\section*{Inverse overlaps and the range of orthogonalised hoppings}

\subsection*{1. Premises}

Let $\phi_i$ be real, normalised atomic orbitals with overlap matrix $S_{ij}=\langle\phi_i|\phi_j\rangle$ and Hamiltonian matrix $H_{ij}$. The distance $d_{ij}$ is the least number of bonds on a path between the atoms that carry orbitals $i$ and $j$. It is zero within one atom and obeys the triangle inequality. The norm $\|A\|$ is the spectral norm, which for a symmetric matrix is the largest magnitude in its spectrum. The matrices may be finite or infinite, and we make two assumptions.

\begin{itemize}
\item[(P1)] The lowest and highest points of the spectrum of $S$ are $a$ and $b$, with $0<a<b<\infty$. The condition number is $\kappa=b/a$.
\item[(P2)] $H$ is real, symmetric and bounded, and $S_{ij}=H_{ij}=0$ for $d_{ij}>1$.
\end{itemize}

A matrix of half-bandwidth $m$, with $S_{ij}=0$ for $|i-j|>m$, is the case in which indices up to $m$ apart count as bonded. Then $d_{ij}=\lceil |i-j|/m\rceil$.

The L\"owdin orbitals $\chi_j=\sum_i\phi_i\,(S^{-1/2})_{ij}$ are orthonormal, because $S^{-1/2}SS^{-1/2}=1$. In their basis the Hamiltonian is
\begin{equation}
\tilde H=S^{-1/2}HS^{-1/2},
\label{eq:Htilde}
\end{equation}
and its elements between different atoms are the orthogonalised hoppings. We seek the dependence of $S^{-1}$, $S^{-1/2}$ and $\tilde H$ on distance.

\subsection*{2. Polynomials have finite range}

\begin{quote}
\textbf{Predict.} $S$ reaches across one bond. How far does $S^k$ reach?
\end{quote}

An element of $S^k$ is a sum of products $S_{il_1}S_{l_1l_2}\cdots S_{l_{k-1}j}$. By (P2) each nonzero factor spans at most one bond, so for any polynomial $p_k$ of degree $k$
\begin{equation}
[p_k(S)]_{ij}=0\qquad\text{for } d_{ij}>k .
\label{eq:range}
\end{equation}
We also need a bound on the elements that survive. The Cauchy--Schwarz inequality gives $|A_{ij}|\le\|A\|$, and the spectral theorem then gives, for continuous $f$ and symmetric $A$,
\begin{equation}
|[f(A)]_{ij}|\le\|f(A)\|=\max_{x\in\operatorname{spec}A}|f(x)| .
\label{eq:norm}
\end{equation}
If each $p_k$ is at most 1 in magnitude on the spectrum of $S$ and $\sum_k|\alpha_k|$ converges, Eqs.~\eqref{eq:range} and \eqref{eq:norm} bound the magnitude of an element of $\sum_k\alpha_k\,p_k(S)$ at distance $d$ by the tail $\sum_{k\ge d}|\alpha_k|$.

To use polynomials that are bounded on $[-1,1]$, we map the spectrum into that interval:
\begin{equation}
X=\frac{a+b-2S}{b-a}.
\label{eq:X}
\end{equation}
Since $X$ is linear in $S$, Eq.~\eqref{eq:range} holds for polynomials in $X$ as well.

\begin{quote}
\textbf{Predict.} The generating functions of the Chebyshev and Legendre polynomials both contain $1-2qx+q^2$. Which $q$ makes $S$ proportional to $1-2qX+q^2$?
\end{quote}

Write
\begin{equation}
S=c\,(1-2qX+q^2).
\label{eq:factor}
\end{equation}
Both sides are linear in $X$, so it suffices to match them at $X=1$ and $X=-1$. This requires $c(1-q)^2=a$ and $c(1+q)^2=b$. The solution with $0<q<1$ is
\begin{equation}
q=\frac{\sqrt\kappa-1}{\sqrt\kappa+1},\qquad
c=\frac{(\sqrt a+\sqrt b)^2}{4},\qquad
c\,(1-q^2)=\sqrt{ab}.
\label{eq:q}
\end{equation}

\subsection*{3. The inverse overlap}

Put $x=\cos\theta$, so that the Chebyshev polynomials are $T_k(x)=\cos k\theta$. Summing a geometric series gives
\begin{equation}
1+2\sum_{k=1}^\infty q^kT_k(x)
=\operatorname{Re}\frac{1+qe^{\mathrm{i}\theta}}{1-qe^{\mathrm{i}\theta}}
=\frac{1-q^2}{1-2qx+q^2}.
\end{equation}
With Eqs.~\eqref{eq:factor} and \eqref{eq:q} this becomes
\begin{equation}
S^{-1}=\frac{1}{\sqrt{ab}}\Bigl[1+2\sum_{k=1}^\infty q^kT_k(X)\Bigr].
\label{eq:cheb}
\end{equation}
The series converges in norm, because $\|T_k(X)\|\le1$ by Eq.~\eqref{eq:norm}.

\begin{quote}
\textbf{Predict.} Which terms contribute to an element at distance $d=d_{ij}$, and how large can their sum be?
\end{quote}

By Eq.~\eqref{eq:range} the terms with $k<d$ vanish. Each remaining term in the bracket contributes at most $2q^k$ in magnitude, and these bounds sum to $2q^d/(1-q)$. Using $1-q=2\sqrt a/(\sqrt a+\sqrt b)$, we obtain
\begin{equation}
|(S^{-1})_{ij}|\le C\,q^{d},\qquad C=\frac{1+\kappa^{-1/2}}{a}.
\label{eq:invbound}
\end{equation}
For a banded matrix $d\ge|i-j|/m$, and since $q<1$,
\begin{equation}
|(S^{-1})_{ij}|\le C\,q^{|i-j|/m}.
\end{equation}
The size of the matrix enters these bounds solely through $a$ and $b$.

\subsection*{4. L\"owdin orbitals and hoppings}

\begin{quote}
\textbf{Predict.} Does the inverse square root need a different $q$?
\end{quote}

The same $q$ serves. The Legendre polynomials have the generating function $(1-2qx+q^2)^{-1/2}=\sum_k q^kP_k(x)$ and obey $|P_k(x)|\le1$ on $[-1,1]$. Equation~\eqref{eq:factor} therefore gives
\begin{equation}
S^{-1/2}=\frac{1}{\sqrt c}\sum_{k=0}^\infty q^kP_k(X).
\label{eq:leg}
\end{equation}
Again the terms with $k<d$ drop out, and $\sqrt c\,(1-q)=\sqrt a$ leaves
\begin{equation}
|(S^{-1/2})_{ij}|\le\frac{q^d}{\sqrt c\,(1-q)}=\frac{q^d}{\sqrt a}.
\label{eq:lowbound}
\end{equation}

For the hoppings, choose any reference energy $E$ and define $K=H-ES$ and $W=\|K\|$. Equation~\eqref{eq:Htilde} becomes $\tilde H=E+S^{-1/2}KS^{-1/2}$, in which the first term is diagonal. Inserting Eq.~\eqref{eq:leg} twice gives
\begin{equation}
\tilde H-E=\frac1c\sum_{k,l=0}^\infty q^{k+l}\,P_k(X)\,K\,P_l(X).
\end{equation}

\begin{quote}
\textbf{Predict.} What is the lowest power of $q$ that reaches across $d$ bonds, and how many terms share each power?
\end{quote}

The matrix $K$ spans one bond, so the term $(k,l)$ spans at most $k+l+1$ bonds. We thus need $n=k+l\ge d-1$. There are $n+1$ pairs for each $n$, and each product $P_k(X)KP_l(X)$ has norm at most $W$. The sum of their weights is
\begin{equation}
\sum_{n=d-1}^\infty(n+1)q^n=\frac{\partial}{\partial q}\,\frac{q^d}{1-q}
=\frac{q^{d-1}[d-(d-1)q]}{(1-q)^2}.
\end{equation}
With $c(1-q)^2=a$ we find, for $d\ge1$,
\begin{equation}
|\tilde H_{ij}|\le\frac{W}{a}\,q^{d-1}\,[d-(d-1)q].
\label{eq:hopbound}
\end{equation}
This bound decreases with $d$, being the tail of a positive series. Under (P1) and (P2), the bounds on all three matrices contain the factor $e^{-d/\xi}$, with a decay length $\xi=1/\ln(1/q)$ measured in bonds.

\subsection*{5. The nearest-neighbour chain}

\begin{quote}
\textbf{Predict.} Could a sharper argument replace $q$ by a smaller function of $\kappa$?
\end{quote}

Take an infinite chain with one orbital per site, $S_{ii}=1$ and $S_{i,i\pm1}=s$, where $0<s<1/2$. A plane wave with phase step $\theta$ has the eigenvalue $1+2s\cos\theta$. Hence, with $n=|i-j|$,
\begin{equation}
[f(S)]_{ij}=\frac{1}{2\pi}\int_{-\pi}^{\pi}f(1+2s\cos\theta)\,e^{-\mathrm{i}n\theta}\,\mathrm{d}\theta .
\label{eq:fourier}
\end{equation}
The spectrum runs from $a=1-2s$ to $b=1+2s$, so
\begin{equation}
q=\frac{(\sqrt b-\sqrt a)^2}{b-a}=\frac{1-\sqrt{1-4s^2}}{2s}.
\end{equation}
By Eq.~\eqref{eq:X}, $X$ has the eigenvalue $-\cos\theta$, and $T_k(-\cos\theta)=(-1)^k\cos k\theta$. Equation~\eqref{eq:cheb} is now a Fourier series, from which Eq.~\eqref{eq:fourier} selects the term $k=n$:
\begin{equation}
(S^{-1})_{ij}=\frac{(-q)^{n}}{\sqrt{1-4s^2}}.
\label{eq:chain}
\end{equation}
Every $\kappa>1$ belongs to one such chain, so no smaller function of $\kappa$ can replace $q$ in the general bound. A particular matrix can still decay faster. Isolated pairs of orbitals with overlap $2s$ have the same $\kappa$ as the chain, yet their inverse overlap vanishes outside each pair.

\begin{quote}
\textbf{Predict.} Is the L\"owdin tail of the chain also a pure exponential?
\end{quote}

Equation~\eqref{eq:factor} factorises the eigenvalue as $c\,(1+qe^{\mathrm{i}\theta})(1+qe^{-\mathrm{i}\theta})$. Expand the inverse square root of each bracket with the binomial series
\begin{equation}
(1-z)^{-1/2}=\sum_{l=0}^\infty g_lz^l,\qquad g_l=\frac{1}{4^l}\binom{2l}{l}.
\label{eq:binom}
\end{equation}
The coefficient of $e^{\mathrm{i}n\theta}$ pairs order $l+n$ of the first series with order $l$ of the second:
\begin{equation}
(S^{-1/2})_{ij}=\frac{(-q)^n}{\sqrt c}\sum_{l=0}^\infty g_l\,g_{l+n}\,q^{2l}.
\end{equation}
Since $g_{l+1}/g_l=(2l+1)/(2l+2)$, the ratio $g_{l+n}/g_n$ is at most 1 and tends to 1 as $n\to\infty$ at fixed $l$. By dominated convergence and Eq.~\eqref{eq:binom}, the sum divided by $g_n$ tends to $(1-q^2)^{-1/2}$. Stirling's formula gives $g_n\sim(\pi n)^{-1/2}$, and Eq.~\eqref{eq:q} gives $c(1-q^2)=\sqrt{1-4s^2}$. Therefore
\begin{equation}
(S^{-1/2})_{ij}\sim\frac{(-q)^n}{(1-4s^2)^{1/4}\sqrt{\pi n}}\qquad(n\to\infty).
\end{equation}
The L\"owdin tail carries an extra factor $n^{-1/2}$.

\begin{quote}
\textbf{Predict.} Do the orthogonalised hoppings inherit this factor?
\end{quote}

Give the chain an on-site energy $\varepsilon$ and a nearest-neighbour element $t$. Then $H=(t/s)S+(\varepsilon-t/s)$, and Eq.~\eqref{eq:Htilde} gives $\tilde H=t/s+(\varepsilon-t/s)S^{-1}$. By Eq.~\eqref{eq:chain},
\begin{equation}
\tilde H_{ij}=\Bigl(\varepsilon-\frac ts\Bigr)\frac{(-q)^n}{\sqrt{1-4s^2}}\qquad(n\ge1).
\end{equation}
The hoppings of this chain fall as a pure exponential with alternating sign, and they extend to every distance unless $t=\varepsilon s$.

\subsection*{6. Illustration: an $sp^3$ model of silicon}

Take a periodic crystal with the diamond structure. Each atom carries four orthonormal $sp^3$ hybrids, with their positive lobes directed along its four bonds. For two hybrids on bonded atoms we assume the overlap $s_1=0.30$ if both point along the connecting bond, $s_2=0.03$ if one does, and $s_3=0.01$ if neither does.

Let the diagonal elements of $H$ be $E_h$. Let the elements between different hybrids of one atom be $-\Delta$, and those between bonded atoms $(E_h-U)S_{ij}$, with the assumed values $\Delta=1.5$ eV and $U=10$ eV. All more distant elements of $S$ and $H$ are zero. The numbers below belong to this model and are not measured properties of silicon.

\begin{quote}
\textbf{Predict.} Can you find $\kappa$ from the row sums of $S-1$, without a band calculation?
\end{quote}

A hybrid has the total overlap $s_1+3s_2$ with the neighbour it points at, and $s_2+3s_3$ with each of the other three. Every row of the non-negative matrix $S-1$ therefore sums to
\begin{equation}
r=s_1+6s_2+9s_3=0.570.
\end{equation}
Gershgorin's theorem confines the eigenvalues of $S-1$ to $[-r,r]$. The vector with equal components has the eigenvalue $r$. Every bond joins the two sublattices, so reversing the sign of this vector on one sublattice gives the eigenvalue $-r$. Hence $a=1-r=0.430$ and $b=1+r=1.57$, and (P1) holds. It follows that $\kappa=3.65$, $q=0.313$, $C=3.54$ and $\xi=0.861$ bonds.

With $E=E_h$, the matrix $-K$ is also non-negative and has equal row sums. The same theorem and the same uniform vector give $W=3\Delta+Ur=10.2$ eV. Equations~\eqref{eq:invbound}, \eqref{eq:lowbound} and \eqref{eq:hopbound} then yield these upper bounds:

\begin{center}
\begin{tabular}{cccc}
\hline
$d$ (bonds) & $|(S^{-1})_{ij}|$ & $|(S^{-1/2})_{ij}|$ & $|\tilde H_{ij}|$ (eV)\\
\hline
2 & 0.347 & 0.149 & 12.5\\
4 & 0.0340 & 0.0146 & 2.22\\
6 & 0.00333 & 0.00143 & 0.316\\
\hline
\end{tabular}
\end{center}

\begin{quote}
\textbf{Predict.} From what distance on does Eq.~\eqref{eq:hopbound} guarantee hoppings below 10 meV?
\end{quote}

The bound is 14.2 meV at $d=9$ and 4.90 meV at $d=10$. Because it decreases with $d$, every orthogonalised hopping of the model between atoms 10 or more bonds apart is smaller than 10 meV in magnitude, whatever the size of the crystal.

The nearly straight fall of each curve on the logarithmic scale comes from the factor $e^{-d/\xi}$ in Eq.~\eqref{eq:hopbound}, drawn here for continuous $d$ with $s_1=0.20$, $0.30$ and $0.40$ at fixed $s_2$, $s_3$, $\Delta$ and $U$. A larger overlap raises $\kappa$ and with it $\xi$, so the bound falls more slowly and reaches 10 meV at a greater distance. The middle curve is that of our model and crosses this level between $d=9$ and $d=10$.

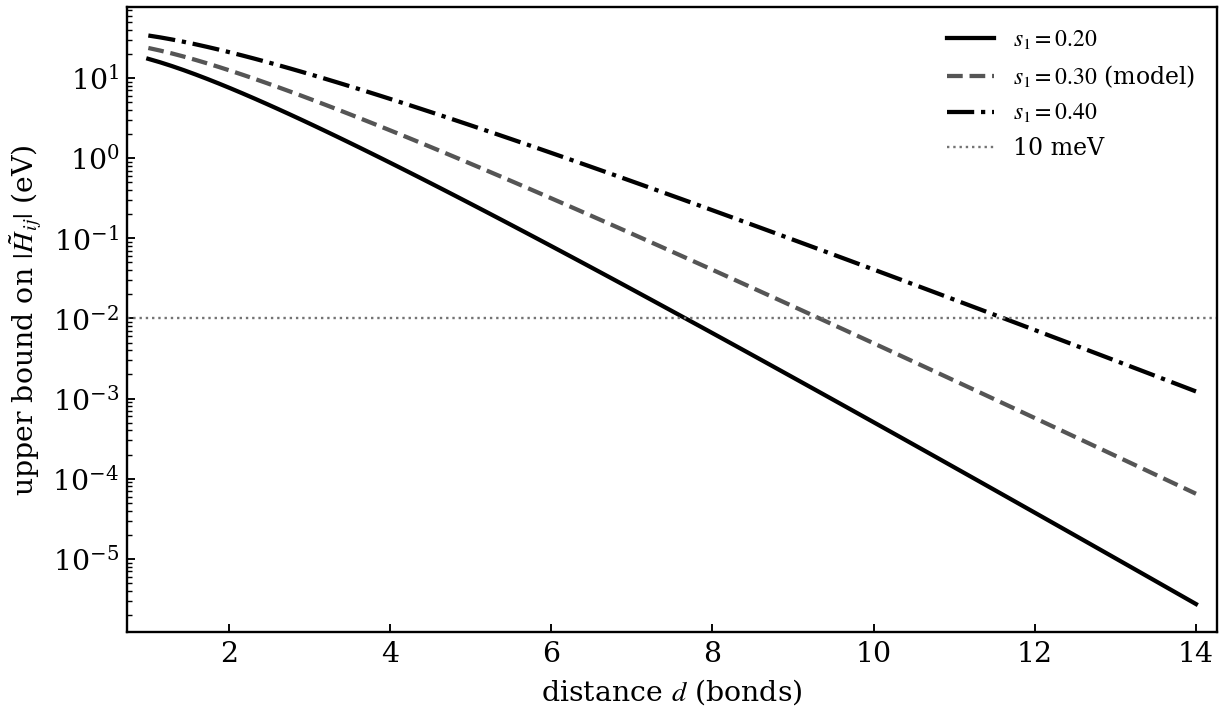

